\section*{Metal Holding Capacity of a Chelating Clean}

An alkaline cleaning bath takes up metal ions M$^{z+}$ with $z\ge 1$. Hydroxide in the bath can precipitate them as the solid M(OH)$_z$, and a chelator can hold them in solution. The problems below find the total metal at which precipitation starts. Cover each solution until you have answered the question marked \textbf{Predict}.

\textbf{Conventions.} Every concentration is divided by $c^\circ=1$ mol/L, so all concentration symbols and equilibrium constants are dimensionless. Activity coefficients are taken as constant and absorbed into the equilibrium constants. Temperature is fixed, and a buffer holds the pH while metal is added. We write $h$ for H$^+$, $w$ for OH$^-$ and $M$ for the free ion M$^{z+}$, with $\mathrm{pH}=-\log_{10}h$ and $hw=K_w$.

\textbf{Chemical premises.} Dissolved metal occurs as the free ion, as mononuclear hydroxo complexes, and as a 1:1 chelate. The solid is pure M(OH)$_z$ and forms without a nucleation barrier.

\subsection*{Problem 1. The ceiling on free metal}

The solid dissolves by M(OH)$_z$(s) $\rightleftharpoons$ M$^{z+}+z\,$OH$^-$, with solubility product $K_{sp}$. At what free-metal concentration $M_0$ does the solid begin to form?

\textbf{Predict.} If hydroxide rises tenfold, by what factor does the ceiling for a trivalent ion change?

\textbf{Solution.} The pure solid has unit activity. The Gibbs energy of dissolution per mole of solid is therefore
\begin{equation}
\Delta G=RT\ln\frac{M w^z}{K_{sp}} .
\end{equation}
If $Mw^z<K_{sp}$, then $\Delta G<0$ and any solid present dissolves. If $Mw^z>K_{sp}$, the reverse process lowers the Gibbs energy and solid forms. The boundary is $\Delta G=0$:
\begin{equation}
M_0=\frac{K_{sp}}{w^z}.
\end{equation}
For $z=3$, a tenfold rise in $w$ divides the ceiling by $10^3$.

This ceiling applies to the free ion. Metal inside a complex does not enter the product $Mw^z$, so the bath can hold more metal than $M_0$. The next three problems count that additional metal.

\subsection*{Problem 2. Metal carried by hydroxide}

Hydroxide also forms soluble complexes M(OH)$_i$, with $i=1,\dots,N$ and cumulative constants
\begin{equation}
\beta_i=\frac{[\mathrm{M(OH)}_i]}{M w^i}.
\end{equation}
Charges are omitted from the formulas of the complexes. Find the total metal not bound to the chelator, first at any $M$ and then at the ceiling.

\textbf{Predict.} Hydroxide lowers $M_0$ and also builds complexes. For which $i$ does the second effect win?

\textbf{Solution.} Each complex contains one metal atom, so the concentrations add with unit weights:
\begin{equation}
M+\sum_{i=1}^{N}\beta_i w^i M=aM,\qquad a=1+\sum_{i=1}^{N}\beta_i w^i .
\end{equation}
The hydrolysis factor $a$ is the ratio of unbound metal to free metal. Here ``unbound'' means not bound to the chelator. At fixed pH, $a$ is a constant, whatever the metal load.

At the ceiling, with $\beta_0=1$,
\begin{equation}
aM_0=K_{sp}\sum_{i=0}^{N}\beta_i w^{\,i-z}.
\end{equation}
The exponent $i-z$ answers the question. Species with $i<z$ become scarcer at saturation as hydroxide rises. The neutral species $i=z$ stays constant. Species with $i>z$ become more abundant. A trivalent ion with a tetrahydroxo complex therefore has one contribution that grows in proportion to $w$.

\subsection*{Problem 3. A chelator that also binds protons}

Let the deprotonated chelator L bind one metal ion with constant $K_{ML}=C/(M\,[\mathrm L])$, where $C$ is the concentration of the chelate ML. Let L also bind one proton, with constant $K_H=[\mathrm{HL}]/(h[\mathrm L])$. Express the binding through all chelator that carries no metal, $L'=[\mathrm L]+[\mathrm{HL}]$.

\textbf{Predict.} Does the proton make the effective binding constant larger or smaller? What is the factor when $K_Hh=1$?

\textbf{Solution.} The proton balance of the metal-free chelator gives
\begin{equation}
L'=[\mathrm L]\,(1+K_Hh).
\end{equation}
Insert $[\mathrm L]=L'/(1+K_Hh)$ into the definition of $K_{ML}$:
\begin{equation}
K\equiv\frac{C}{M L'}=\frac{K_{ML}}{1+K_Hh}.
\end{equation}
This is the conditional constant. It is smaller than $K_{ML}$, and for $K_Hh=1$ it is half of it.

The metal in its denominator is the free ion $M$. One may instead refer the constant to all unbound metal $aM$, which defines
\begin{equation}
K''=\frac{C}{(aM)L'}=\frac{K}{a}.
\end{equation}
The two choices agree because $K''(aM)=KM$. Multiplying $K''$ by $M$ instead would give $KM/a$, which is too small by the factor $a$. From here on, $K$ is referred to free metal.

\subsection*{Problem 4. How full is the chelator?}

The bath contains total chelator $L_T$, all of it dissolved. Find the chelated metal $C$ at free metal $M$.

\textbf{Predict.} At what value of $KM$ is half of the chelator loaded?

\textbf{Solution.} Chelator is either loaded or metal-free, so $L'=L_T-C$. The definition of $K$ becomes
\begin{equation}
C=KM(L_T-C).
\end{equation}
Collect the terms in $C$ on the left, which gives $C(1+KM)=L_TKM$, and divide:
\begin{equation}
C=L_T\,\frac{KM}{1+KM}.
\end{equation}
The loaded fraction is $\theta=KM/(1+KM)$. It equals one half at $KM=1$.

Now bring in the ceiling from Problem 1. A bath without precipitate cannot have $M$ above $M_0$ at equilibrium. Since $\theta$ increases with $M$, the largest loading it can reach is
\begin{equation}
\theta_0=\frac{KM_0}{1+KM_0}.
\end{equation}
A large $K$ alone therefore does not ensure a full chelator. The product $KM_0$ decides, and $M_0$ may be very small in an alkaline bath.

\subsection*{Problem 5. The total metal at which precipitation starts}

Combine the pieces into a threshold for total metal. Show that this threshold separates clear baths from precipitating ones.

\textbf{Predict.} We have total metal as a function of free metal. Which property of that function is needed to turn a limit on $M$ into a limit on total metal?

\textbf{Solution.} In a bath without solid, total metal is the sum of unbound and chelated metal:
\begin{equation}
T(M)=aM+L_T\frac{KM}{1+KM}.
\end{equation}
The needed property is monotonic growth. Differentiate at fixed pH and fixed $L_T$:
\begin{equation}
\frac{dT}{dM}=a+\frac{L_TK}{(1+KM)^2}>0 .
\end{equation}
Moreover, $T(0)=0$, and $T$ grows without bound as $M\to\infty$. Each total load therefore corresponds to one value of free metal, and a larger load means a larger $M$. The condition $M>M_0$ is equivalent to $T(M)>T(M_0)$. Precipitation starts when the total metal passes
\begin{equation}
\boxed{M_T=aM_0+L_T\,\frac{KM_0}{1+KM_0}},\qquad M_0=\frac{K_{sp}}{w^z}.
\end{equation}

\textbf{Predict.} You add more metal than $M_T$. How much stays dissolved?

At equilibrium with the solid, free metal sits at $M_0$. The pH and $L_T$ are unchanged, so every dissolved species keeps its threshold concentration. The dissolved total is $M_T$, and the excess over $M_T$ is in the solid. The precipitation threshold is thus also the holding capacity of the bath.

\subsection*{Problem 6. Dosing the chelator}

A bath must hold a prescribed load $M_{\rm load}>aM_0$ without precipitation. Find the smallest sufficient $L_T$.

\textbf{Predict.} If you add one mole of chelator, does the capacity rise by one mole of metal?

\textbf{Solution.} At fixed pH, the capacity is linear in $L_T$:
\begin{equation}
\frac{\partial M_T}{\partial L_T}=\theta_0=\frac{KM_0}{1+KM_0}<1 .
\end{equation}
One added mole of chelator raises the capacity by $\theta_0$ moles, which is less than one. Set $M_T=M_{\rm load}$ and solve for the dose:
\begin{equation}
L_{\min}=\frac{M_{\rm load}-aM_0}{\theta_0}
=(M_{\rm load}-aM_0)\,\frac{1+KM_0}{KM_0}.
\end{equation}
Two limits show what this means. For $KM_0\to\infty$, the dose approaches the load left over by hydroxide, one chelator per metal ion. For $KM_0\to0$, the dose grows as $1/(KM_0)$.

\subsection*{Problem 7. Which way does pH push?}

Find the slope of the capacity with respect to pH at fixed $L_T$.

\textbf{Predict.} Raising the pH strips protons from the chelator and strengthens its binding. It also lowers $M_0$. Which effect controls the loading $\theta_0$?

\textbf{Solution.} Work with $\ln w$ as the variable. The term with index $i$ in $aM_0$ varies as $w^{i-z}$, so
\begin{equation}
\frac{d(aM_0)}{d\ln w}=M_0\sum_{i=0}^{N}(i-z)\beta_iw^i .
\end{equation}
For the chelator, use $h=K_w/w$, hence $dh/d\ln w=-h$. The expression for $K$ from Problem 3 gives
\begin{equation}
\frac{d\ln K}{d\ln w}=\frac{K_Hh}{1+K_Hh}\equiv q,\qquad 0<q<1 .
\end{equation}
Here $q$ is the protonated fraction of the metal-free chelator. Since $d\ln M_0/d\ln w=-z$, the product $KM_0$ has logarithmic slope $q-z$.

The loading obeys $d\theta_0/d\ln(KM_0)=\theta_0(1-\theta_0)$. With $d\ln w/d\,\mathrm{pH}=\ln10$, the two parts combine to
\begin{equation}
\frac{dM_T}{d\,\mathrm{pH}}=\ln10\left[M_0\sum_{i=0}^{N}(i-z)\beta_iw^i+L_T\theta_0(1-\theta_0)(q-z)\right].
\end{equation}
Because $q<1\le z$, the second term is negative. The falling ceiling outweighs the gain from deprotonation, and the chelated part of the capacity shrinks as pH rises. The first term can have either sign. If complexes with $i>z$ dominate it, the hydroxide part grows and the two parts compete.

\subsection*{Problem 8. Al$^{3+}$ with a chelator at pH 10}

Apply the chain to a model bath for Al$^{3+}$, so $z=3$ and $N=4$. All equilibrium constants here are assumed round values, and the results belong to this model:
\begin{itemize}
\item $-\log_{10}K_w=14$ and $-\log_{10}K_{sp}=33$;
\item $\log_{10}\beta_1=9$, $\log_{10}\beta_2=18$, $\log_{10}\beta_3=26$, $\log_{10}\beta_4=33$;
\item $\log_{10}K_H=10$ for either of two chelators;
\item $\log_{10}K_{ML}=16$ for chelator A and $21$ for chelator B.
\end{itemize}
Each bath contains one of the chelators at a total of 1 mmol/L, and the pH is 10. The bath must hold 300 $\mu$mol/L of aluminum. Which bath stays clear?

\textbf{Predict.} Both baths contain more chelator than aluminum. Is that sufficient?

\textbf{Solution.} \emph{Step 1: the ceiling.} From $w=K_w/h$ we get $-\log_{10}w=4.0$. Then
\begin{equation}
-\log_{10}M_0=-\log_{10}K_{sp}+3\log_{10}w=21.0.
\end{equation}

\emph{Step 2: hydroxide.} The sum over the four complexes gives $\log_{10}a=17.00$. The tetrahydroxo complex makes up a fraction 0.999 of the unbound metal. The product $aM_0$ corresponds to 100.100 $\mu$mol/L, which the bath holds without any chelator.

\textbf{Predict.} Before reading on, estimate $KM_0$ for each chelator from the logarithms.

\emph{Step 3: the chelator.} The protonated fraction of metal-free chelator is $q=0.50$. The conditional constants are $\log_{10}K=15.7$ for A and $20.7$ for B. Multiplication by $M_0$ leads to these capacities:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity at pH 10 & Bath A & Bath B\\
\hline
$KM_0$ & 0.000005 & 0.500000\\
Loaded fraction $\theta_0$ & 0.000005 & 0.333333\\
$aM_0$ ($\mu$mol/L) & 100.100 & 100.100\\
$L_T\theta_0$ ($\mu$mol/L) & 0.005 & 333.333\\
Capacity $M_T$ ($\mu$mol/L) & 100.105 & 433.433\\
\hline
\end{tabular}
\end{center}

\emph{Step 4: the verdict.} Bath A falls short of the required load. At equilibrium, 199.9 $\mu$mol/L of the aluminum is in the solid. Bath B stays clear. Solving $T(M)=M_{\rm load}$ for bath B gives $M/M_0=0.623$, which is below saturation. An excess of chelator over metal is therefore not sufficient: bath A has that excess and still precipitates.

\emph{Step 5: the dose.} For chelator B, Problem 6 gives a minimum total of 599.7 $\mu$mol/L for this load. This exceeds the load itself, although hydroxide carries part of the aluminum, because at the threshold each chelator is loaded with probability $\theta_0$.

\textbf{Predict.} Suppose the pH drifts upward from 10. Does each bath gain or lose capacity?

\emph{Step 6: the drift.} The slope formula of Problem 7 gives a rise of 0.230 mmol/L per pH unit for bath A and a fall of 1.05 mmol/L per pH unit for bath B. These are local slopes at pH 10. In bath A the growing tetrahydroxo term decides the sign, and in bath B the shrinking chelated term does.

For a finite shift, evaluate the boxed formula again. At pH 10.5 the capacities are 316.3 $\mu$mol/L for A and 339.8 $\mu$mol/L for B. Bath A now holds the required load, and bath B still holds it with a smaller margin. At pH 10, the strength of the chelator decides whether the model bath stays clear; at pH 10.5, hydroxide alone carries 316.3 $\mu$mol/L, which already covers the load.

The capacity of bath B dips below the required load between pH 10 and pH 10.5, so a bath that is clear at both values precipitates over part of the range between them. The curves show $M_T$ against pH for the two baths, each with 1 mmol/L of chelator, and the horizontal line marks the load of 300 $\mu$mol/L. Bath A gains capacity throughout the plotted range, and the two curves draw together at its upper end, where hydroxide carries most of the metal.

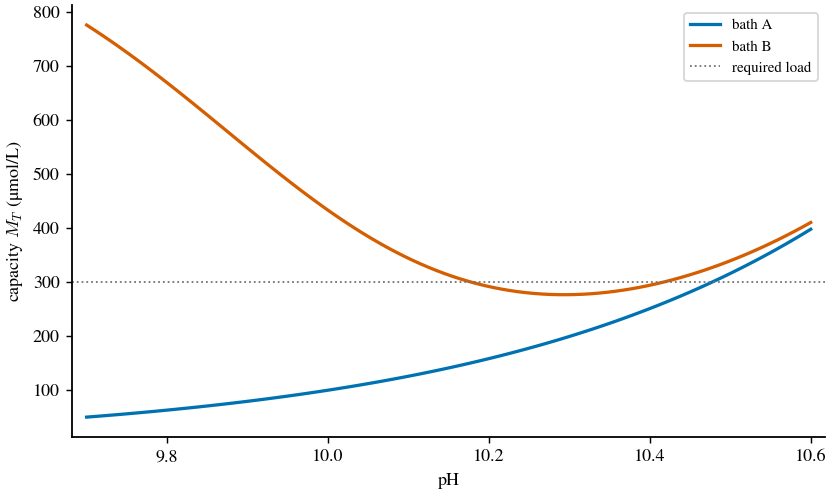

